# Drops on a perforated oxide: one hole, two levels

## 1. Model

A flat oxide film on a wafer carries a hexagonal array of blind cylindrical holes with flat bottoms. The pitch is $a$, the hole diameter $d<a$, the depth $h$. A rinse liquid sits on the film as a drop.

**Notation**

- $\gamma$: liquid–vapour tension; $\gamma_{SV}$, $\gamma_{SL}$: solid–vapour and solid–liquid tensions.
- $c=\cos\theta_Y=(\gamma_{SV}-\gamma_{SL})/\gamma$, with $-1<c<1$ (Young's law on the flat oxide).
- $A=\tfrac{\sqrt3}{2}a^2$: area of the unit cell, which holds one hole.
- $M=\pi d^2/4$: area of a hole mouth.
- $r$: true solid area over projected area. $\phi$: flat top area over projected area.

**Premises**

1. All of the oxide, including walls and bottoms, has the same $c$.
2. A hole is either empty (vapour) or full (liquid). A liquid surface in a mouth is flat.
3. Energies of different holes add. Line tension and gravity are left out.
4. Liquid in the holes is exchanged with a reservoir at the vapour's pressure, so filling does no pressure work. The drop volume $V$ above the plane of the mouths is fixed.
5. The base of the drop covers so many cells that its area $B$ counts as continuous. Pinning at hole edges is left out.

The bottom of a hole replaces the area of its mouth, so the wall is the only extra area:

$$\phi=1-\frac{M}{A},\qquad r=1+\frac{\pi d h}{A}.$$

## 2. The levels of one hole

Zero of energy: dry oxide with an empty hole. Wetting an area $S$ of oxide costs $-\gamma c S$. A liquid surface across the mouth costs $\gamma M$.

**Hole outside the drop** (vapour above, top dry):

$$E_V^{\text{empty}}=0,\qquad E_V^{\text{full}}=\gamma M-\gamma c\,(M+\pi d h).$$

**Hole under the drop** (liquid above, top wet):

$$E_L^{\text{empty}}=-\gamma c\,(A-M)+\gamma M,\qquad E_L^{\text{full}}=-\gamma c\,(A+\pi d h).$$

The upper surface of the drop is counted separately in section 3.

With $q=4h/d$ we have $\pi d h=qM$. The gaps, full minus empty, are

$$\frac{\Delta_V}{\gamma M}=1-(1+q)c,\qquad \frac{\Delta_L}{\gamma M}=-1-(1+q)c .$$

They change sign at $c=+c^*$ and $c=-c^*$, where

$$\boxed{c^*=\frac{1}{1+q}=\frac{d}{d+4h}}$$

- $c<-c^*$: holes are empty under the drop and outside it.
- $-c^*<c<c^*$: holes are full under the drop and empty outside.
- $c>c^*$: holes are full in both places.

The pitch has dropped out: it changes $A$, and $A$ enters neither gap.

## 3. From levels to contact angles

Let $e_V$ and $e_L$ be the chosen levels divided by $A$. Moving the contact line so that the base grows by $dB$ turns outside cells into covered cells. Up to a constant, the energy is

$$E=\gamma\,(S_{\rm cap}-sB),\qquad s=\frac{e_V-e_L}{\gamma}.$$

At fixed $V$ and $B$ the cap is spherical. Let its radius be $R$ and $x=\cos\theta$, with $\theta$ measured through the liquid. Then

$$S_{\rm cap}=2\pi R^2(1-x),\quad B=\pi R^2(1-x^2),\quad V=\frac{\pi R^3}{3}(2+x)(1-x)^2 .$$

Eliminating $R$ gives $E=\pi^{1/3}\gamma\,(3\,)^{2/3}\,V^{2/3}G(x)$ with

$$G(x)=\frac{2(1-x)-s(1-x^2)}{\left[(2+x)(1-x)^2\right]^{2/3}},\qquad
\frac{G'}{G}=\frac{2(x-s)}{(1-x)(2+x)\,[2-s(1+x)]}.$$

For $|s|<1$ and $|x|<1$ the denominator and $G$ are positive. So $G$ falls for $x<s$ and rises for $x>s$. The minimum is at

$$\cos\theta=s=\frac{e_V-e_L}{\gamma}.$$

Insert the levels:

| Outside | Under drop | $\cos\theta$ | Name |
|---|---|---|---|
| empty | full | $rc$ | Wenzel |
| empty | empty | $\phi c-(1-\phi)=\phi(1+c)-1$ | Cassie–Baxter |
| full | full | $\phi c+(1-\phi)$ | drop on filled texture |
| full | empty | $(2\phi-r)c$ | none |

The last pair would need $c>c^*$ and $c<-c^*$ at once, so it is never lowest.

**Check by total drop energy.** At the minimum,

$$G(s)=(1-s)^{2/3}(2+s)^{1/3},\qquad \frac{dG(s)}{ds}=-\frac{(1+s)\,G(s)}{(1-s)(2+s)}<0 .$$

With the same state outside, the drop with the larger $\cos\theta$ has the lower energy. Cassie–Baxter therefore beats Wenzel when $\phi c-(1-\phi)>rc$. This is the same condition as $\Delta_L>0$.

## 4. Comparison with the general statement

Take any texture with flat tops of fraction $\phi$ and roughness $r$, with $0<\phi<1$ and $r>1$. Keep the premises, reading "hole" as the space between the tops. Per projected area:

- Under the drop, empty minus full is $\gamma\,[(1-\phi)+(r-\phi)c]$. The air-pocket state is lower when
$$\cos\theta_Y<\frac{\phi-1}{r-\phi}.$$
- Outside the drop, full minus empty is $\gamma\,[(1-\phi)-(r-\phi)c]$. The filled texture is lower when
$$\cos\theta_Y>\frac{1-\phi}{r-\phi}.$$

For the holes, $1-\phi=M/A$ and $r-\phi=(M+\pi dh)/A$. The ratio is $d/(d+4h)=c^*$, so the one-hole model reproduces both thresholds.

**Hemiwicking.** If the space between the tops is connected, a film front can advance through it. The second inequality says that each step of the front lowers the energy; this is the hemiwicking condition. Here the holes are disjoint, and liquid reaches the next hole only across the dry top or through the vapour. For holes the inequality thus states which filling is lower in energy, and does not supply a path for a film.

**Lowest state for all $c$.** With $c^*=(1-\phi)/(r-\phi)$,

$$\cos\theta=\begin{cases}\phi c-(1-\phi), & c\le -c^*\\ rc, & -c^*\le c\le c^*\\ \phi c+(1-\phi), & c\ge c^*\end{cases}$$

The branches meet at $\pm c^*$, since $(r-\phi)c^*=1-\phi$. The slopes are $\phi$, $r$, $\phi$. At the junction $rc^*=1-\phi(1-c^*)<1$, because $c^*<1$ follows from $r>1$. So the Wenzel branch is left before $|rc|$ reaches 1.

**At the crossover.** For $c=-c^*$ the gap $\Delta_L$ is zero. Any mixture of full and empty holes under the drop then has the same energy and the same angle.

## 5. Numbers

Geometry: $a$ = 100 nm, $d$ = 60 nm, $h$ = 30 nm. This gives

- $\phi$ = 0.674, $r$ = 1.65, $c^*$ = 0.333;
- threshold Young angles 70.5° (filling outside) and 109° (air pockets under the drop);
- drop angle at the air-pocket threshold: 123°, from either formula.

Four model liquids have the assumed Young cosines ±0.15 and ±0.45. Gaps are in units of $\gamma M$. The columns W, CB and F give $\cos\theta$ for Wenzel, Cassie–Baxter and the filled texture.

| $c$ | $\Delta_L$ | $\Delta_V$ | W | CB | F | Lowest | $\theta$ (°) |
|---|---|---|---|---|---|---|---|
| −0.450 | 0.350 | 2.35 | −0.744 | −0.630 | 0.0234 | CB | 129 |
| −0.150 | −0.550 | 1.45 | −0.248 | −0.428 | 0.225 | W | 104 |
| 0.15 | −1.45 | 0.550 | 0.248 | −0.225 | 0.428 | W | 75.6 |
| 0.45 | −2.35 | −0.350 | 0.744 | −0.0234 | 0.630 | F | 51.0 |

In the last row W has the larger cosine, yet F is lowest. The rule of section 3 compares drops with the same state outside; here the outside holes gain energy by filling.

The Young cosine $c$ is varied in the plot from −1 to 1, at fixed $a$ = 100 nm, $d$ = 60 nm and $h$ = 30 nm; the curves give $\cos\theta$ for the lowest state on the perforated oxide and for the flat oxide. Between the thresholds $\pm c^*$ the perforated oxide follows the steep Wenzel branch. Beyond them its curve has a smaller slope and meets the flat-oxide line at $c=\pm1$.

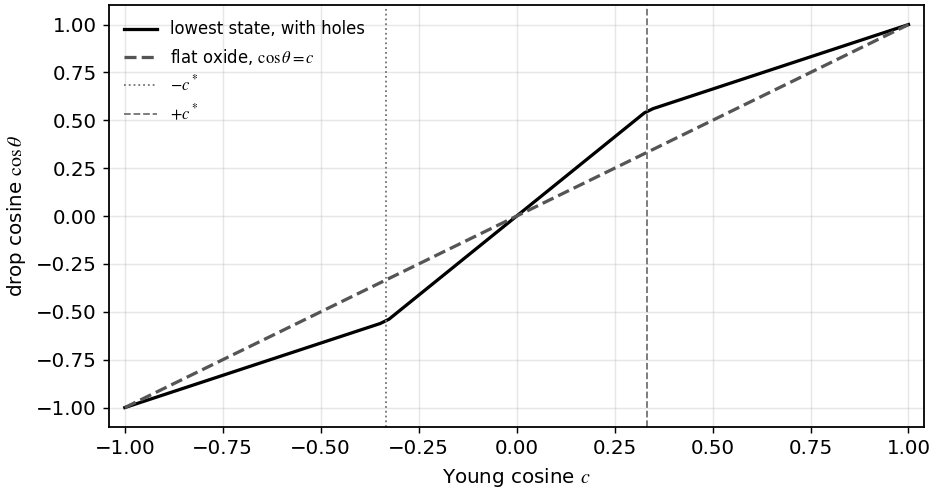

## 6. Lowest is not the same as reached

Relax premise 2 for one hole under the drop: let a flat meniscus sit at depth $z$. For $0\le z<h$,

$$E(z)-E(0)=-\gamma c\,\pi d\,z .$$

At $z=h$ the meniscus meets the bottom. Its area disappears and the bottom is wetted, which changes the energy by $-\gamma M(1+c)$. The sum of both parts is $\Delta_L$.

For $c<0$ the energy first rises. Along this path the empty hole is a local minimum, even where the full hole is lower. The barrier is $\gamma\,|c|\,\pi d h$.

Take $c$ = −0.150 and an assumed tension $\gamma$ = 0.07 J/m²:

- rise to the bottom: 371 eV;
- fall on contact: 1050 eV;
- net change: −679 eV.

The rise is 1.43 × 10⁴ times $k_BT$ at 300 K. The model drop prepared with empty holes has the Cassie–Baxter angle of 115°; with full holes it has the Wenzel angle of 104°.

For $c>0$ the energy falls from $z=0$ on, and the covered hole fills along this path without a barrier.

## 7. Contrast: pillars

Replace each hole by a pillar of the same diameter and height. The wall area per cell is unchanged, so $r$ is unchanged. The top fraction becomes $\phi_p=M/A$, and the general threshold gives

$$c_p^*=\frac{1-\phi_p}{r-\phi_p}=\frac{A-M}{A-M+\pi d h}.$$

Now the pitch matters. With the numbers of section 5, $\phi_p$ = 0.326 and $c_p^*$ = 0.508, larger than $c^*$ for the holes. At $c$ = −0.450 the air-pocket state is lower on the holes, while the filled state is lower on the pillars. Equal $r$ does not fix the wetting state; $\phi$ is needed too.

The space between the pillars is connected, so $c>c_p^*$ is a hemiwicking condition in the full sense of section 4.

## 8. Exercises

**1.** Keep $d$. How deep must the holes be for air pockets to be lower in energy at $c$ = −0.150?

*Solution.* Require $|c|>d/(d+4h)$, so
$$h>\frac d4\left(\frac1{|c|}-1\right),$$
which is 85.0 nm.

**2.** Show that $c\to-c$ maps the lowest-state curve of section 4 onto itself with $\cos\theta\to-\cos\theta$.

*Solution.* The levels obey $\Delta_L(-c)=-\Delta_V(c)$. Full holes under the drop at $-c$ thus correspond to empty holes outside at $c$. The Wenzel branch is odd in $c$, and the two outer branches exchange with a change of sign.